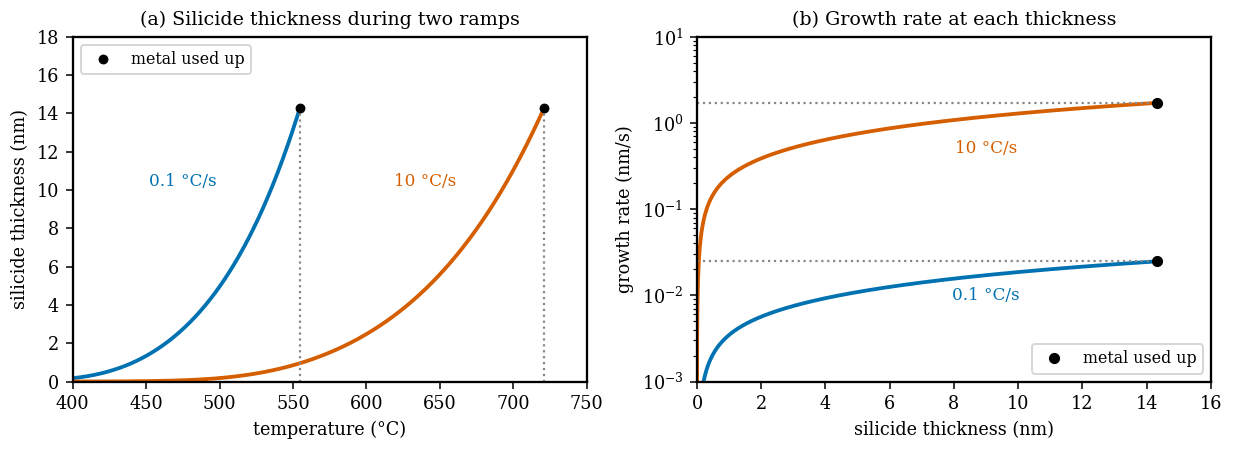

**The task.** A 5.7 nm metal film on silicon must turn completely into silicide during a steady heating ramp from 300 °C. A neighbouring layer tolerates at most 650 °C. The furnace offers 0.1, 1 and 10 °C/s, and throughput matters. Choose the ramp and the temperature at which to stop it. The curves come from a growth model with rate constants close to those of TiSi₂; the 1 °C/s ramp isn't drawn.

**Test the two drawn ramps.** In panel (a), go up from 650 °C to the orange curve. The silicide there has less than half its final thickness, so 10 °C/s is out. The blue ramp finishes well below the limit, but needs more than 40 minutes.

**Estimate the missing ramp.** Growth is thermally activated: the logarithm of its rate is nearly linear in $1/T$, with $T$ in kelvin. A faster ramp spends less time at each temperature, so it must finish hotter, where growth is faster. To a good approximation, equal factors in ramp rate therefore give equal steps in $1/T_f$, where $T_f$ is the temperature at which the metal is used up.

Since 1 °C/s lies a factor of ten from each drawn ramp, its $1/T_f$ lies midway between theirs:

$$\frac{1}{T_f}\approx\frac12\left(\frac{1}{T_\text{blue}}+\frac{1}{T_\text{orange}}\right)$$

Read the two temperatures where the dotted verticals meet the axis, add 273 to each, and insert them. You should get about 903 K, or 630 °C. The 1 °C/s ramp fits under the limit.

**Turn degrees into nanometres.** Stop the ramp at 640 °C, halfway between completion and the limit. How much growth does the spare 10 °C represent? Panel (b) has a logarithmic rate axis, so take the level midway between the two dotted horizontals: about 0.2 nm/s. Ten degrees last 10 s, enough for about 2 nm more silicide if metal were still available. That is roughly a seventh of the full layer.

The spacing of those horizontals holds a surprise. The ramps differ by a factor of 100, but the final growth rates differ only by about 70. The temperature rise needed to multiply an activated rate by a fixed factor grows as $T^2$. The hotter ramp therefore spreads its growth over a span about 1.4 times wider, which recovers some of the lost time: $100/1.4\approx70$.

**The choice.** Use 1 °C/s and stop at 640 °C, after 340 s. The margin is about 10 °C on each side: below, against unreacted metal; above, against damage to the neighbouring layer. A thermometer error larger than that would use up the margin.

Run time: the calculation behind this took 0.14 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
